# Bias dependence and nonlinearity of a double Schottky barrier

## Statement

A plane grain boundary in an n-type material carries the charge $-Q$ per area, with $Q>0$. Depletion layers in the two adjoining grains balance it. With a voltage $V\ge 0$ across the boundary, let $\phi$ be the band bending, in volts, of the grain at the negative side. Then

$$Q=\sqrt{2e\varepsilon N}\left(\sqrt{\phi}+\sqrt{\phi+V}\right),\qquad \phi=V_c\left(1-\frac{V}{4V_c}\right)^2,\qquad V_c=\frac{Q^2}{8e\varepsilon N}. \tag{1}$$

If $Q$ is fixed, the barrier vanishes at $V=4V_c$. If interface states fill as the barrier falls, (1) holds with the charge $Q(V)$ present at that bias. For thermionic current and $eV\gg kT$, the exponent $\alpha=d\ln J/d\ln V$ and the density $D$ of interface states per area and energy are related by

$$\alpha=\frac{eV}{kT}\,\frac{C_2}{C_1+C_2+e^2D},\qquad D=\frac{1}{e^2}\left[\frac{eV}{\alpha kT}\,C_2-C_1-C_2\right], \tag{2}$$

$$C_1=\sqrt{\frac{e\varepsilon N}{2\phi}},\qquad C_2=\sqrt{\frac{e\varepsilon N}{2(\phi+V)}}. \tag{3}$$

**Conventions.** $e>0$ is the elementary charge, $\varepsilon=\varepsilon_r\varepsilon_0$ the static permittivity, and $N$ the net density of ionised donors. Grain 1 is at the negative side and grain 2 at the positive side. $J$ is the magnitude of the current density. $\xi=E_C-E_F$ is taken in the neutral grain interior.

**Premises.** $N$ and $\varepsilon$ are uniform and independent of field. The depletion layers contain no mobile charge and end abruptly. The electrons are non-degenerate, occupy one isotropic parabolic band of effective mass $m$, and cross the barrier by thermionic emission without scattering or tunnelling. The interface charge lies in a sheet of zero thickness.

## Problem 1. Charge balance

Express $Q$ through the band bendings of the two grains.

### Solution

**Answer.** The charge is $Q=\sqrt{2e\varepsilon N}\,(\sqrt{\phi}+\sqrt{\phi+V})$.

**Proof.** Let grain $i$ be depleted over a width $w_i$. At distance $x$ from the inner edge of this layer, Gauss's law gives a field of magnitude $eNx/\varepsilon$. Integrating it up to the boundary gives the band bending

$$\phi_i=\int_0^{w_i}\frac{eNx}{\varepsilon}\,dx=\frac{eNw_i^2}{2\varepsilon},\qquad w_i=\sqrt{\frac{2\varepsilon\phi_i}{eN}}.$$

The fields vanish in both grain interiors, so the total charge per area is zero and $Q=eN(w_1+w_2)$.

Both grains share the same conduction-band edge at the boundary. The bias lowers the electron energies in the interior of grain 2 by $eV$ relative to grain 1. Hence $\phi_1=\phi$ and $\phi_2=\phi+V$. Inserting the two widths gives the answer.

## Problem 2. Barrier height under bias

Solve the charge balance for $\phi$, and find the voltage at which the barrier vanishes when $Q$ is fixed.

### Solution

**Answer.** For $0\le V\le 4V_c$,

$$\phi=V_c\left(1-\frac{V}{4V_c}\right)^2,$$

and the barrier vanishes at $V=4V_c=Q^2/(2e\varepsilon N)$.

**Proof.** With $V_c$ as defined in (1), the charge balance reads

$$\sqrt{\phi+V}+\sqrt{\phi}=2\sqrt{V_c}.$$

The product of this sum and the difference of the same roots is $(\phi+V)-\phi=V$. The difference is therefore

$$\sqrt{\phi+V}-\sqrt{\phi}=\frac{V}{2\sqrt{V_c}}.$$

Subtracting the second equation from the first and halving gives

$$\sqrt{\phi}=\sqrt{V_c}\left(1-\frac{V}{4V_c}\right).$$

A square root is not negative, which requires $V\le 4V_c$. Squaring gives the answer. At $V=0$ it gives $\phi=V_c$, so for fixed charge $V_c$ is the zero-bias barrier. At $V=4V_c$ the width $w_1$ is zero and grain 2 alone balances the interface charge.

The algebra used the value of $Q$ at one bias. It therefore also holds when $Q$ changes with bias, with $V_c(V)=Q(V)^2/(8e\varepsilon N)$.

## Problem 3. Thermionic current

Find $J$ as a function of $\phi$ and $V$. The electrons exchanged with the interface states are left out of the current.

### Solution

**Answer.** With the Richardson constant $A^*=4\pi emk^2/h^3$,

$$J=A^*T^2\,e^{-(e\phi+\xi)/kT}\left(1-e^{-eV/kT}\right)=J_N\,e^{-e\phi/kT}\left(1-e^{-eV/kT}\right),\qquad J_N=eN\sqrt{\frac{kT}{2\pi m}}. \tag{4}$$

**Proof.** In the neutral interior the electron density is $N$, and the velocity component $v$ towards the boundary has a Maxwell distribution. An electron of grain 1 crosses if $mv^2/2\ge e\phi$. The crossing flux is

$$N\int_{\sqrt{2e\phi/m}}^{\infty}v\sqrt{\frac{m}{2\pi kT}}\;e^{-mv^2/2kT}\,dv=N\sqrt{\frac{kT}{2\pi m}}\;e^{-e\phi/kT}.$$

Electrons of grain 2 face the barrier $e(\phi+V)$, so their flux is smaller by the factor $e^{-eV/kT}$. The difference of the fluxes, times $e$, is the second form of (4).

For the first form, insert $N=N_Ce^{-\xi/kT}$ with $N_C=2(2\pi mkT/h^2)^{3/2}$. This gives

$$eN_C\sqrt{\frac{kT}{2\pi m}}=\frac{4\pi em(kT)^2}{h^3}=A^*T^2.$$

## Problem 4. Nonlinearity at fixed charge

Find $\alpha=d\ln J/d\ln V$ for fixed $Q$, and its maximum in the range $eV\gg kT$.

### Solution

**Answer.** For $0<V<4V_c$,

$$\alpha=\frac{eV}{2kT}\left(1-\frac{V}{4V_c}\right)+\frac{eV/kT}{e^{eV/kT}-1}. \tag{5}$$

For $eV\gg kT$ the second term drops out. The remaining term has its maximum $\alpha_{\max}=eV_c/(2kT)$ at $V=2V_c$, where $\phi=V_c/4$.

**Proof.** The logarithm of (4) is

$$\ln J=\ln J_N-\frac{e\phi}{kT}+\ln\left(1-e^{-eV/kT}\right).$$

Differentiating and multiplying by $V$ gives

$$\alpha=-\frac{eV}{kT}\frac{d\phi}{dV}+\frac{eV/kT}{e^{eV/kT}-1}.$$

This step does not require fixed charge. For fixed charge, Problem 2 gives

$$\frac{d\phi}{dV}=-\frac12\left(1-\frac{V}{4V_c}\right),$$

and (5) follows. As $V\to0$ the first term vanishes and the second tends to 1, so the boundary is ohmic in this limit.

The first term is a downward parabola in $V$ with zeros at $0$ and $4V_c$. Its maximum lies midway, at $V=2V_c$, and has the stated value. Problem 2 gives the barrier there.

## Problem 5. Filling of interface states

The interface states exchange electrons with the conduction band alone. Each state captures electrons at a rate proportional to the sum of the fluxes arriving from the two grains, and its emission coefficient does not depend on bias. Find the steady occupation, $d\phi/dV$ and $\alpha$ for $eV\gg kT$.

### Solution

**Answer.** The states follow a Fermi function whose level $F_i$ lies below the conduction-band edge $E_{C,i}$ at the boundary by

$$E_{C,i}-F_i=e\phi+\xi+kT\ln\frac{2}{1+e^{-eV/kT}}. \tag{6}$$

For $eV\gg kT$,

$$\frac{dQ}{d\phi}=-e^2D,\qquad \frac{d\phi}{dV}=-\frac{C_2}{C_1+C_2+e^2D},\qquad \alpha=\frac{eV}{kT}\frac{C_2}{C_1+C_2+e^2D}. \tag{7}$$

Here $D$ is the density of interface states averaged over energy with the weight $-\partial f/\partial E$, which is centred at $F_i$.

**Proof of (6).** Consider a state at energy $E$ with occupation $f$, any degeneracy factor being absorbed in $E$. Up to a common factor, the arriving fluxes are $e^{-(e\phi+\xi)/kT}$ and $e^{-(e\phi+eV+\xi)/kT}$. At zero bias the two fluxes are equal, and detailed balance fixes the emission rate, in the same units, as $2e^{-(E_{C,i}-E)/kT}f$. In the steady state under bias,

$$e^{-(e\phi+\xi)/kT}\left(1+e^{-eV/kT}\right)(1-f)=2e^{-(E_{C,i}-E)/kT}f.$$

Solving for $f/(1-f)$ and equating it to $e^{(F_i-E)/kT}$ gives (6). The capture strength has cancelled, so one level $F_i$ serves all states.

**Proof of (7).** For $eV\gg kT$ the logarithm in (6) is the constant $\ln 2$. A change $d\phi$ then shifts $F_i$ by $-e\,d\phi$ relative to the states, which move with $E_{C,i}$. The number of trapped electrons per area changes by $D$ times this shift, because the derivative of $f$ with respect to $F_i$ is $-\partial f/\partial E$. Multiplying by $e$ gives $dQ=-e^2D\,d\phi$.

Differentiating the charge balance of Problem 1 gives

$$dQ=C_1\,d\phi+C_2\,(d\phi+dV),$$

with $C_1$ and $C_2$ from (3). Equating the two expressions for $dQ$ gives $d\phi/dV$. The general expression for $\alpha$ in Problem 4, without its second term, completes (7).

**Consequences.** Since $D\ge0$, the barrier falls and $Q$ does not decrease as $V$ rises. For $D=0$, the ratio $C_2/(C_1+C_2)$ equals $\sqrt{\phi}/(\sqrt{\phi}+\sqrt{\phi+V})$, which by Problem 2 is $\frac12(1-V/4V_c)$. Hence, for $eV\gg kT$,

$$\alpha\le\frac{eV}{2kT}\left(1-\frac{V}{4V_c(V)}\right). \tag{8}$$

## Problem 6. Interface state density from the current

Obtain $D$ from a measured curve $J(V)$ with $eV\gg kT$, first from two readings and then from one reading and its exponent.

### Solution

**Answer.** Each reading gives

$$\phi=\frac{kT}{e}\ln\frac{J_N\left(1-e^{-eV/kT}\right)}{J},\qquad Q=\sqrt{2e\varepsilon N}\left(\sqrt{\phi}+\sqrt{\phi+V}\right). \tag{9}$$

Between readings $a$ and $b$, with $V_b>V_a$, the mean density is

$$\bar D_{ab}=\frac{Q_b-Q_a}{e^2(\phi_a-\phi_b)}. \tag{10}$$

At a single reading with known $\alpha$, the density is given by the second formula of (2).

**Proof.** The first formula of (9) is (4) solved for $\phi$, and the second is the charge balance. Integrating $dQ=-e^2D\,d\phi$ from $\phi_a$ to $\phi_b$ gives

$$Q_b-Q_a=e^2\int_{\phi_b}^{\phi_a}D\,d\phi.$$

Division by $e^2(\phi_a-\phi_b)$ gives the mean over the interval, which is (10). Solving the last equation of (7) for $D$ gives the second formula of (2). By (6), the density belongs to the depth $e\phi+\xi+kT\ln2$ below the conduction-band edge at the boundary.

## Problem 7. Nb-doped SrTiO₃ boundary-layer ceramic

A ceramic layer at 300 K contains 10 identical grain boundaries in series. The voltage drop in the grain interiors is left out. The exercise supplies four readings of the applied voltage $U$ and of $J$:

| Reading | $U$ (V) | $J$ (A/cm²) |
|---|---|---|
| 1 | 10 | 2.05 × 10⁻⁶ |
| 2 | 15 | 1.40 × 10⁻⁵ |
| 3 | 20 | 3.02 × 10⁻⁴ |
| 4 | 25 | 1.29 × 10⁻² |

At reading 3 the local exponent is given as $\alpha=$ 13.4. The compiled room-temperature static dielectric constant of SrTiO₃ is 310 (Jiawang Hong 2013). The model further uses an assumed net donor density of 10¹⁸ cm⁻³ and an assumed effective mass of 2 electron masses. Find the barrier, the interface charge and the interface state density. Then find how far filling raises the barrier, and a lower bound for the collapse voltage.

### Solution

**Answer.** In this model the mean interface state density falls from 4.96 × 10¹³ to 9.96 × 10¹² cm⁻² eV⁻¹ between the first and the last interval. Filling between readings 1 and 4 raises the barrier at reading 4 by 0.228 V. The barriers of the layer cannot vanish below $U=$ 56.5 V.

**Barrier and charge.** Identical boundaries in series carry the same $J$ and share the voltage equally, so $V=U/n$ with $n=$ 10. Since $\ln U$ and $\ln V$ differ by a constant, the layer has the same $\alpha$ as one boundary.

The assumed mass and donor density give $\xi=$ 0.110 eV, which exceeds $3kT$ and agrees with the premise of non-degenerate electrons. They also give $J_N=$ 3.05 × 10⁵ A/cm². At reading 1 the factor $e^{-eV/kT}$ is 1.6 × 10⁻¹⁷, and it is smaller at the other readings, so the condition $eV\gg kT$ is met. Formulas (9) and (6) then give:

| Reading | $V$ (V) | $\phi$ (V) | $Q/e$ (cm⁻²) | Depth of $F_i$ (eV) |
|---|---|---|---|---|
| 1 | 1.00 | 0.665 | 3.90 × 10¹³ | 0.793 |
| 2 | 1.50 | 0.615 | 4.14 × 10¹³ | 0.743 |
| 3 | 2.00 | 0.536 | 4.30 × 10¹³ | 0.664 |
| 4 | 2.50 | 0.439 | 4.40 × 10¹³ | 0.567 |

**Density of states.** Formula (10), with unrounded values, gives the mean densities. The mean exponent over each interval is the ratio of the differences of $\ln J$ and $\ln U$.

| Interval | $\bar D$ (cm⁻² eV⁻¹) | Mean $\alpha$ |
|---|---|---|
| 1 to 2 | 4.96 × 10¹³ | 4.74 |
| 2 to 3 | 2.00 × 10¹³ | 10.7 |
| 3 to 4 | 9.96 × 10¹² | 16.8 |

The density falls towards the conduction band while the exponent rises. At reading 3 the capacitances per area are $C_1=$ 2.03 µF/cm² and $C_2=$ 0.931 µF/cm². With the given exponent, (2) yields $D=$ 1.51 × 10¹³ cm⁻² eV⁻¹, which lies between the mean densities of the two adjoining intervals.

**Effect of filling.** The charge at reading 1 corresponds to $V_c=$ 1.11 V. If this charge stayed fixed, (1) would give $\phi=$ 0.211 V at the voltage of reading 4. The barrier found there is 0.439 V. The difference of 0.228 V is due to the electrons trapped between the two readings. By (4), it reduces the current at reading 4 by a factor of 6700.

The barriers found from the four readings fall more slowly with voltage than the barrier at fixed charge, and the gap widens from reading 1 to reading 4. The plot shows $\phi$ against the voltage $V$ per boundary, with the curve given by (1) for the charge of reading 1. The temperature is 300 K, the dielectric constant 310, the donor density 10¹⁸ cm⁻³ and the effective mass 2 electron masses throughout.

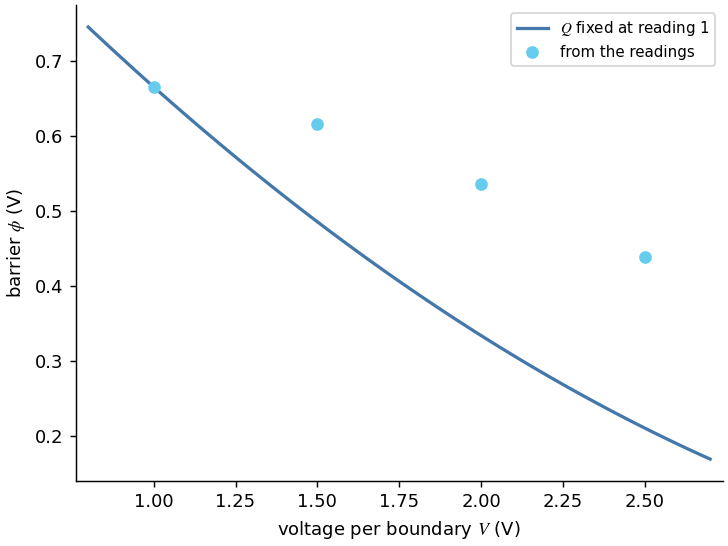

**Bounds.** The charge at reading 4 corresponds to $V_c=$ 1.41 V. By (8), the exponent at this reading is at most 27.0. At higher bias $Q$ does not decrease, so $V_c(V)$ does not decrease either. The barrier vanishes when $V=4V_c(V)$, which therefore requires at least 5.65 V per boundary, or 56.5 V across the layer. If no further states fill beyond reading 4, the collapse occurs at this voltage.